# Noise-event rate of a two-pole temporal-contrast pixel

A temporal-contrast pixel compares its filtered log-intensity signal with a stored reference and issues an ON event when the difference rises through a threshold $h$. Under constant illumination, every such event is a noise event. For Gaussian noise of rms value $s$ shaped by two poles $w_1$ and $w_2$, the mean rate of these events is

$$
\nu=\frac{\sqrt{w_1w_2}}{2\pi}\,\exp\!\left(-\frac{h^2}{2s^2}\right).
$$

The derivation has three parts: the correlation function of the filtered noise, the statistics of its slope, and the count of threshold crossings.

## Premises and conventions

1. The illumination is constant. The signal $x(t)$ is the deviation of the filtered natural logarithm of intensity from its mean, so $x$, $s$ and $h$ are pure numbers and $\langle x\rangle=0$. Angle brackets denote ensemble averages.
2. The noise $n(t)$ ahead of the filter, expressed as log intensity, is stationary, Gaussian and white:
$$
\langle n(t)\,n(t')\rangle=N_0\,\delta(t-t').
$$
Here $N_0$ is the two-sided spectral density per hertz, with the unit of time.
3. The filter is a cascade of two first-order low-pass stages with unit gain at zero frequency and positive angular pole frequencies $w_1,w_2$:
$$
\dot y=w_1(n-y),\qquad \dot x=w_2(y-x).
$$
The filter has run long enough for $x$ to be stationary.
4. The reference stays at the mean, $x=0$, and is not rewritten by events. The comparator is noiseless and edge-triggered: it issues one ON event at each upward crossing of $x=h$, with $h>0$, and has no dead time.

The poles are first taken as different; the case $w_1=w_2$ is added after the correlation function has been found.

## Step 1: Impulse response

The two stages have impulse responses $w_1e^{-w_1t}$ and $w_2e^{-w_2t}$ for $t\ge0$. Their convolution is the response of the cascade:

$$
g(t)=\int_0^t w_1e^{-w_1p}\,w_2e^{-w_2(t-p)}\,dp
=\frac{w_1w_2}{w_2-w_1}\left(e^{-w_1t}-e^{-w_2t}\right).
$$

The stationary signal is therefore

$$
x(t)=\int_0^\infty g(q)\,n(t-q)\,dq .
$$

A linear filter turns Gaussian noise into Gaussian noise, so the values of $x$ at any set of times are jointly Gaussian. Their correlation function determines all their joint distributions.

## Step 2: Correlation function

For $\tau\ge0$, inserting the white-noise correlation gives

$$
R(\tau)=\langle x(t)x(t+\tau)\rangle
=N_0\int_0^\infty g(q)\,g(q+\tau)\,dq .
$$

Writing out $g(q+\tau)$ separates the dependence on $\tau$:

$$
R(\tau)=\frac{N_0w_1w_2}{w_2-w_1}
\left[e^{-w_1\tau}\!\int_0^\infty\! g\,e^{-w_1q}dq
-e^{-w_2\tau}\!\int_0^\infty\! g\,e^{-w_2q}dq\right].
$$

The two integrals are

$$
\int_0^\infty g\,e^{-w_1q}dq
=\frac{w_1w_2}{w_2-w_1}\left(\frac1{2w_1}-\frac1{w_1+w_2}\right)
=\frac{w_2}{2(w_1+w_2)},
$$

$$
\int_0^\infty g\,e^{-w_2q}dq
=\frac{w_1w_2}{w_2-w_1}\left(\frac1{w_1+w_2}-\frac1{2w_2}\right)
=\frac{w_1}{2(w_1+w_2)} .
$$

Hence

$$
R(\tau)=\frac{N_0w_1w_2}{2(w_1+w_2)}\;
\frac{w_2e^{-w_1\tau}-w_1e^{-w_2\tau}}{w_2-w_1}.
$$

At $\tau=0$ the second fraction equals one, which identifies the variance:

$$
s^2=R(0)=\frac{N_0w_1w_2}{2(w_1+w_2)} .
$$

Now expand the exponentials for small $\tau$. The numerator of the second fraction becomes

$$
(w_2-w_1)+(-w_1w_2+w_1w_2)\tau
+\tfrac12(w_1^2w_2-w_1w_2^2)\tau^2+O(\tau^3).
$$

The linear term cancels, and division by $w_2-w_1$ leaves

$$
R(\tau)=s^2\left[1-\tfrac12w_1w_2\tau^2+O(\tau^3)\right].
$$

For equal poles $w_1=w_2=w$, the limit of the correlation function is $s^2(1+w\tau)e^{-w\tau}$. Its expansion is $s^2[1-\tfrac12w^2\tau^2+O(\tau^3)]$, so the same formula holds there.

## Step 3: Slope over a short interval

Take two samples separated by $\varepsilon>0$, $x_0=x(t)$ and $x_1=x(t+\varepsilon)$, and define the mean slope between them,

$$
D=\frac{x_1-x_0}{\varepsilon}.
$$

The pair $(x_0,D)$ is Gaussian with zero mean, because it is a linear function of two jointly Gaussian samples. Its second moments follow from $R$:

$$
\langle x_0^2\rangle=s^2,\qquad
\langle x_0D\rangle=\frac{R(\varepsilon)-s^2}{\varepsilon},\qquad
\langle D^2\rangle=\frac{2[s^2-R(\varepsilon)]}{\varepsilon^2}.
$$

With the expansion from Step 2, their limits for $\varepsilon\to0$ are

$$
\langle x_0D\rangle\to0,\qquad
\langle D^2\rangle\to w_1w_2s^2\equiv\sigma_v^2 .
$$

A Gaussian pair with zero covariance is independent. The limiting joint density of signal and slope is thus

$$
p(x,v)=\frac{1}{2\pi s\sigma_v}
\exp\!\left(-\frac{x^2}{2s^2}-\frac{v^2}{2\sigma_v^2}\right),
\qquad \sigma_v=s\sqrt{w_1w_2}.
$$

## Step 4: From crossings to a probability

The output $y$ of the first stage has continuous paths, as a first-order filter driven by Gaussian white noise. Then $x$ is continuous, and so is its derivative $\dot x=w_2(y-x)$. By Bulinskaya's theorem, a process with continuously differentiable paths and a bounded density of $x(t)$ has probability zero of touching $h$ with zero slope during a finite time. Crossings in a finite observation time $T$ are therefore isolated and finite in number, apart from paths of total probability zero.

Divide $T$ into $2^m$ equal intervals of length $\varepsilon$. Let $C_m$ be the number of intervals that start below $h$ and end above it. Paths that equal $h$ at a grid point have probability zero and may be left out.

- Halving a counted interval leaves at least one counted half, so $C_m$ does not decrease as $m$ grows.
- Once the grid separates all crossings, each upward crossing lies in its own counted interval, so $C_m$ equals the number $N_T$ of upward crossings.

The monotone convergence theorem then allows the average to be taken before the limit. By stationarity, every interval has the same probability $P_\varepsilon$ of being counted, so

$$
\langle N_T\rangle=\lim_{m\to\infty}\langle C_m\rangle
=T\lim_{\varepsilon\to0}\frac{P_\varepsilon}{\varepsilon},
\qquad P_\varepsilon=\Pr(x_0<h<x_1).
$$

The mean event rate is $\nu=\langle N_T\rangle/T$.

## Step 5: Evaluation of the rate

Since $x_1=x_0+\varepsilon D$, the condition $x_0<h<x_1$ means $D>0$ and $h-\varepsilon D<x_0<h$. With $p_\varepsilon(x_0,D)$ as the joint density at finite $\varepsilon$,

$$
P_\varepsilon=\int_0^\infty dD\int_{h-\varepsilon D}^{h}dx_0\;p_\varepsilon(x_0,D).
$$

Substitute $x_0=h-\lambda\varepsilon D$ with $0<\lambda<1$. The width of the inner range supplies a factor $\varepsilon D$:

$$
\frac{P_\varepsilon}{\varepsilon}
=\int_0^\infty D\,dD\int_0^1d\lambda\;
p_\varepsilon(h-\lambda\varepsilon D,D).
$$

The covariance matrix of $(x_0,D)$ converges to a positive definite matrix. For small $\varepsilon$ the integrand is therefore bounded by $CDe^{-cD^2}$ with fixed positive constants $C$ and $c$. This bound is integrable, so dominated convergence permits the limit under the integral:

$$
\nu=\int_0^\infty v\,p(h,v)\,dv .
$$

This is Rice's formula. Inserting the density from Step 3 gives

$$
\nu=\frac{e^{-h^2/(2s^2)}}{2\pi s\sigma_v}
\int_0^\infty v\,e^{-v^2/(2\sigma_v^2)}dv
=\frac{e^{-h^2/(2s^2)}}{2\pi s\sigma_v}\,\sigma_v^2
=\frac{\sigma_v}{2\pi s}\,e^{-h^2/(2s^2)} .
$$

With $\sigma_v/s=\sqrt{w_1w_2}$, the result is

$$
\boxed{\;\nu=\frac{\sqrt{w_1w_2}}{2\pi}
\exp\!\left(-\frac{h^2}{2s^2}\right)\;}
$$

For poles given as ordinary frequencies, $w_i=2\pi f_i$, the prefactor is their geometric mean:

$$
\nu=\sqrt{f_1f_2}\;\exp\!\left(-\frac{h^2}{2s^2}\right).
$$

## Consequences for pixel design

**OFF events.** The distribution of $x$ is unchanged by $x\to-x$. An OFF threshold at $-h$, crossed downward, thus adds events at the same mean rate $\nu$. Both polarities together give $2\nu$.

**Threshold for a specified rate.** For a target rate $\nu_t$ below $\sqrt{f_1f_2}$, solving for the threshold gives

$$
h=s\sqrt{2\ln\frac{\sqrt{f_1f_2}}{\nu_t}} .
$$

**Sensitivity to noise.** At fixed poles and threshold,

$$
\frac{\partial\ln\nu}{\partial\ln s}=\frac{h^2}{s^2}.
$$

A small relative change of the rms noise is multiplied by $h^2/s^2$ in the relative change of the event rate.

**Moving a pole.** A change of $w_2$ at fixed input noise $N_0$ also changes $s$. From Step 2,

$$
s^2=\frac{N_0w_1}{2}\,\frac{w_2}{w_1+w_2},
$$

which rises with $w_2$. The prefactor and the exponential both rise, so a faster second stage raises the noise-event rate. For $w_2\to\infty$ the variance tends to the finite value $N_0w_1/2$, while the prefactor grows without bound as $\sqrt{w_2}$. The second pole is thus needed for a finite crossing rate in this model, even when it has little effect on the variance.

**Time above threshold.** The probability of finding $x$ above $h$ is

$$
P_h=\tfrac12\,\mathrm{erfc}\!\left(\frac{h}{\sqrt2\,s}\right).
$$

Since $R(\tau)\to0$ for $\tau\to\infty$, the stationary Gaussian process is ergodic. Over a long time $T$, the signal spends a total time $P_hT$ above $h$, divided among $\nu T$ excursions up to end effects that vanish relative to $T$. The mean duration of an excursion is therefore $P_h/\nu$.

## Numerical illustration: a moonlit scene

Consider a model pixel viewing a constant moonlit scene, with poles at $f_1=$ 1 Hz and $f_2=$ 500 Hz. The rms log-intensity noise is assumed to be $s=$ 0.06, and the threshold is assumed to be $h=$ 0.20. This threshold corresponds to an intensity ratio of 1.22. The results below belong to this model pixel.

The geometric mean of the poles is 22.4 Hz, and the threshold lies at 3.33 times the rms noise. The exponential factor is 0.00387. Multiplication gives

$\nu=$ 0.0864 ON noise events per second and pixel,

or one event every 11.6 s on average. The other quantities follow from the formulas above:

| Quantity | Value |
|---|---|
| Input noise density $N_0$ | 1.15 ms |
| ON and OFF events together, per pixel | 0.173 per second |
| Probability $P_h$ of being above threshold | 4.29 × 10⁻⁴ |
| Mean duration of an excursion above $h$ | 4.96 ms |
| Noise sensitivity $h^2/s^2$ | 11.1 |

For an assumed array of 300000 identical pixels, mean rates add, and the array issues 5.19 × 10⁴ noise events per second in both polarities.

Suppose the allowed ON rate is set to an assumed 0.01 Hz per pixel. At unchanged noise and poles, the threshold must then be $h=$ 0.236, an intensity ratio of 1.27.

Alternatively, keep the original threshold and the input noise density, and move the fast pole to an assumed 50 Hz. The rms noise changes from 0.06 to 0.05947. The prefactor is multiplied by 0.316 and the exponential by 0.905, which brings the ON rate to 0.0247 Hz per pixel. In this example the slower second stage reduces the event rate mainly through the slope of the noise, since the prefactor falls by the larger ratio.

How far does slowing the second stage reduce the noise-event rate, and when does the change of $s$ matter? The plot shows the ON rate against $f_2$ at fixed $f_1=$ 1 Hz, $h=$ 0.20 and $N_0=$ 1.15 ms, together with the rate for $s^2$ held at its limit $N_0w_1/2$. For a fast second stage the two curves merge and the rate grows as $\sqrt{f_2}$, whereas towards $f_2=f_1$ the full rate drops far below the other curve because the rms noise falls too.

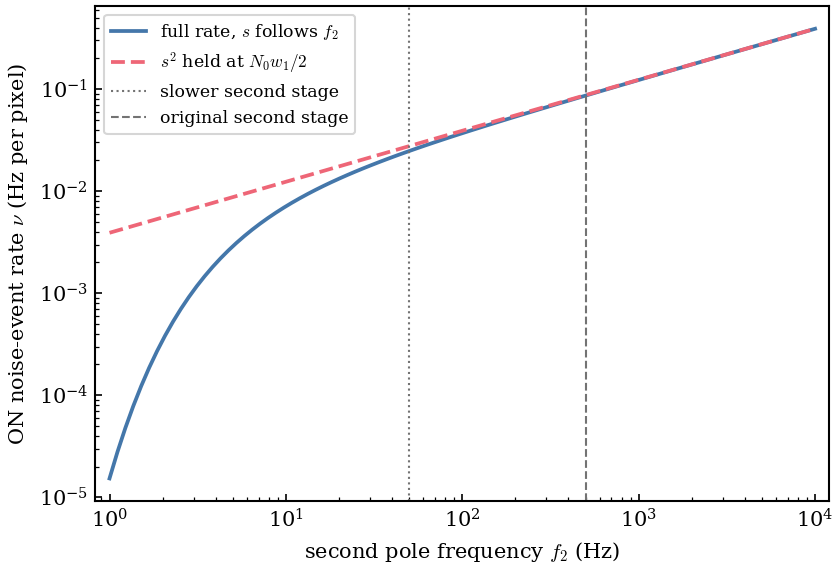

